FIRST-MOMENT DELAY OF CATHODE STRESS: A TWO-NODE MODEL

How long does the stress at the cathode of a blocked metal line take to build up? A curve has no single finishing time, but it has an area. Let σ(t) be the cathode stress, σ_T its initial value and σ_final its value at late times. The first-moment, or Elmore, delay is

τ = ∫₀^∞ { 1 − [σ(t) − σ_T]/[σ_final − σ_T] } dt.

The aim is to show that a uniform line of length L and stress diffusivity κ has τ = L²/(12κ), and that two nodal stresses are enough to obtain this value exactly.

1. Premises and signs

The cathode, where electrons enter, is at x = 0; the anode is at x = L. Tension is positive. The electron wind pushes each atom towards the anode with a constant force F. With atomic volume Ω, define G = F/Ω, a stress per length. Atoms also drift towards higher tension, so their flux in the +x direction is

J = (D/kT)(∂σ/∂x + G),

where D is the atomic diffusivity, k Boltzmann's constant and T the temperature. Where atoms leave, tension rises: a fractional loss ε of atoms raises σ by Bε, with B the effective modulus of the confined line. Conservation of atoms then gives ∂σ/∂t = BΩ ∂J/∂x, or

∂σ/∂t = κ ∂/∂x(∂σ/∂x + G), with κ = DBΩ/(kT).

The premises are: D, B, T and G are uniform and constant after switch-on at t = 0; the initial stress σ_T is uniform; both ends are blocked, so J = 0 there; and no void forms.

Pause and predict: what is the final profile?

Answer: the flux must vanish everywhere, so the slope is −G. Blocked ends conserve the atoms, so the mean stress stays at σ_T. Hence

σ_final(x) = σ_T + G(L/2 − x).

The cathode stress rises by GL/2, and the anode stress falls by the same amount.

2. The smallest model: two nodes, one straight line

Write the stress change s = σ − σ_T as a straight line between two unknown end values:

s(x,t) = a(t)(1 − x/L) + b(t)x/L.

To obtain equations for a and b, multiply the stress equation by a weight φ(x) and integrate by parts. The end terms vanish because the flux does:

∫₀^L φ ∂s/∂t dx = −κ ∫₀^L φ′(∂s/∂x + G) dx.

Take the two basis functions themselves as weights. The required integrals are ∫(1 − x/L)² dx = ∫(x/L)² dx = L/3 and ∫(1 − x/L)(x/L) dx = L/6. With a dot for the time derivative,

(L/6)(2ȧ + ḃ) = (κ/L)(b − a + GL),
(L/6)(ȧ + 2ḃ) = −(κ/L)(b − a + GL).

Pause and predict: what does the sum of these two equations say?

Answer: ȧ + ḃ = 0. Both values start at zero, so b = −a at all times. This is conservation of atoms. One unknown remains, and the first equation becomes

(L/6)ȧ = (κ/L)(GL − 2a), or ȧ = (12κ/L²)(GL/2 − a).

Its solution is

a(t) = (GL/2)[1 − exp(−12κt/L²)].

The final value GL/2 agrees with section 1. The bracket in the definition of τ is now exp(−12κt/L²), and its area is

τ = L²/(12κ).

Pause and predict: suppose the storage is lumped instead, half of the line at each end node. Does the delay stay the same?

Answer: no. The left side of the first equation becomes (L/2)ȧ, while b = −a still holds. The rate falls to 4κ/L² and the delay becomes L²/(4κ), three times the previous value. The factor 12 depends on weighting the storage with the same straight-line functions that describe the stress.

3. The continuous line

The next step drops the straight-line assumption. Let u(x,t) = σ_final(x) − σ(x,t) be the stress change still to come. It obeys

∂u/∂t = κ ∂²u/∂x², with ∂u/∂x = 0 at both ends,

and it starts from u₀(x) = G(L/2 − x). Its mean is zero, so its cosine expansion has no constant term, and every remaining term decays exponentially.

Pause and predict: what happens if this equation is integrated over all time?

Answer: the left side becomes 0 − u₀. With m(x) = ∫₀^∞ u dt, the time-dependent problem turns into one static problem:

−κ m″ = G(L/2 − x), with m′(0) = m′(L) = 0.

These conditions fix m up to a constant. Since u has zero mean at every time, so does m, and this fixes the constant. Two integrations give

m(x) = (G/κ)(L³/24 − Lx²/4 + x³/6).

At the cathode m(0) = GL³/(24κ). Division by the full rise GL/2 gives

τ = m(0)/(GL/2) = L²/(12κ).

The two-node delay and the delay of the continuous line are identical. Neither G nor σ_T appears in the result. Doubling L at fixed κ makes the delay four times as long.

4. Why two nodes suffice

The profile m(x) is cubic, yet a straight-line model gives its end value exactly. Multiply the static equation by φ = 1 − x/L and integrate by parts:

κ ∫₀^L m′φ′ dx = ∫₀^L u₀φ dx.

Pause and predict: how much of the shape of m survives on the left?

Answer: none of it apart from the end values. Since φ′ = −1/L is constant, the left side is κ[m(0) − m(L)]/L. On the right, u₀ is itself a straight line, so the two-node basis represents it without error, and the integral is GL²/12. Therefore

m(0) − m(L) = GL³/(12κ).

The initial deviation is odd about the middle of the line, and the diffusion problem is symmetric about it, so m(L) = −m(0). This gives m(0) = GL³/(24κ) again.

A check by modes uses the cosine expansion of u₀. The unfinished fraction at the cathode is

u(0,t)/(GL/2) = Σ [8/(n²π²)] exp(−n²π²κt/L²), n = 1, 3, 5, …

Integrating each term gives τ = (8L²/(π⁴κ)) Σ 1/n⁴. The sum over odd n is π⁴/96, and the factor 1/12 returns. The first cosine alone supplies a fraction 0.9855 of the delay. One cosine therefore misses the exact value that one straight line delivers.

5. Numbers for a model line

Take a model metal line with L = 10 µm at 105 °C, which is 378.15 K. The assumed parameters are D = 3 × 10⁻¹⁹ m²/s, B = 30 GPa, Ω = 0.012 nm³, G = 4 MPa/µm and σ_T = 100 MPa. They give

κ = 2.07 × 10⁻¹⁷ m²/s,
GL/2 = 20 MPa,
τ = 4.03 × 10⁵ s.

Pause and predict: the two curves have the same start, the same end and the same delay. Must they coincide?

Answer: no. The cathode stresses are:

t = 0.1 τ: two-node model 101.9 MPa, continuous line 104.1 MPa
t = 1 τ: two-node model 112.6 MPa, continuous line 112.9 MPa
t = 3 τ: two-node model 119.0 MPa, continuous line 118.6 MPa

At the first time the continuous line is ahead; at the last it is behind. The late order follows from the rates: the slowest mode of the continuous line decays at π²κ/L², which is less than 12κ/L². Over all time the differences between the curves integrate to zero, because the delays are equal. What the small model reproduces exactly is the initial value, the final value and the area, not the stress at each moment.

The continuous line leads at first, the two-node model overtakes it shortly after t = τ, and both approach the same final stress. The cathode stress is plotted against t/τ for fixed σ_T = 100 MPa and GL/2 = 20 MPa. The time axis is logarithmic, so the differences that cancel in the integral over time do not appear as equal areas.

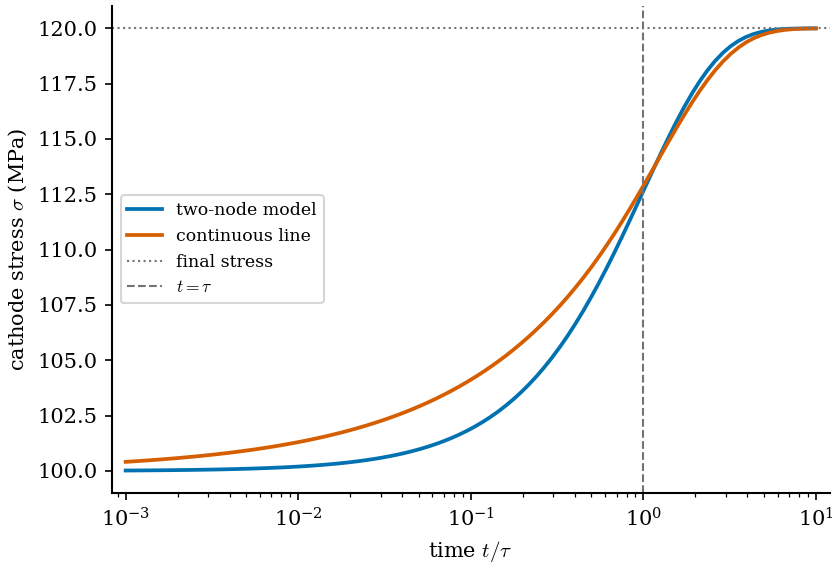

6. From a line to a tree

Now join equal arms, each of length L, at their ends to form a tree. Let all arms have the same cross-section and κ, let stress be continuous at the junctions, let atoms be conserved there, and let the free ends be blocked. The final flux is zero in every arm, so u₀ is a straight line on each arm.

Use a weight that equals 1 at node i and falls linearly to 0 at its neighbours j. The argument of section 4 then gives, for every node,

Σ_j κ(m_i − m_j)/L = Σ_j L(2u_i + u_j)/6,

where u_i is the value of u₀ at node i and each sum runs over the arms that meet there. These equations fix the differences between the nodal values of m. The constant again follows from zero total m.

Pause and predict: may the total be computed from the nodal values, although m is curved within each arm?

Answer: for equal arms, yes. Split m on an arm into the straight line through its end values and a remainder w that vanishes at both ends, with −κw″ = u₀. Multiply by x(L − x)/2 and integrate by parts twice:

∫₀^L w dx = (1/κ)∫₀^L u₀ x(L − x)/2 dx = L³(u_i + u_j)/(24κ).

The integral of u₀ over the same arm is L(u_i + u_j)/2. The remainder is thus proportional to it with the same factor on every arm. Since u₀ has zero total over the tree, the remainders add to zero.

Try the smallest case: an active arm from node 0, the cathode, to node 1, followed by a passive arm without current from node 1 to node 2.

Pause and predict: does the passive arm lengthen or shorten the cathode delay?

Answer: the final slope is −G in the active arm and zero in the passive one. Zero total change gives u₀ = 3GL/4, −GL/4 and −GL/4 at nodes 0, 1 and 2. The equations for the two end nodes read

m₀ − m₁ = 5GL³/(24κ),
m₂ − m₁ = −GL³/(8κ),

and zero total requires m₀ + 2m₁ + m₂ = 0. Hence m₀ = 3GL³/(16κ), and

τ_tree = m₀/(3GL/4) = L²/(4κ).

The passive arm makes the delay three times as long and the final rise one and a half times as large. With the parameters of section 5 and two arms of 10 µm each, the delay is 1.21 × 10⁶ s and the rise is 30 MPa.

These two static quantities define a first-order reduced model of the cathode:

σ(t) ≈ σ_T + (3GL/4)[1 − exp(−t/τ_tree)].

By construction it has the initial stress, the final stress and the first-moment delay of the continuous tree. For the single line the same construction returns the two-node solution of section 2, with rise GL/2 and τ = L²/(12κ).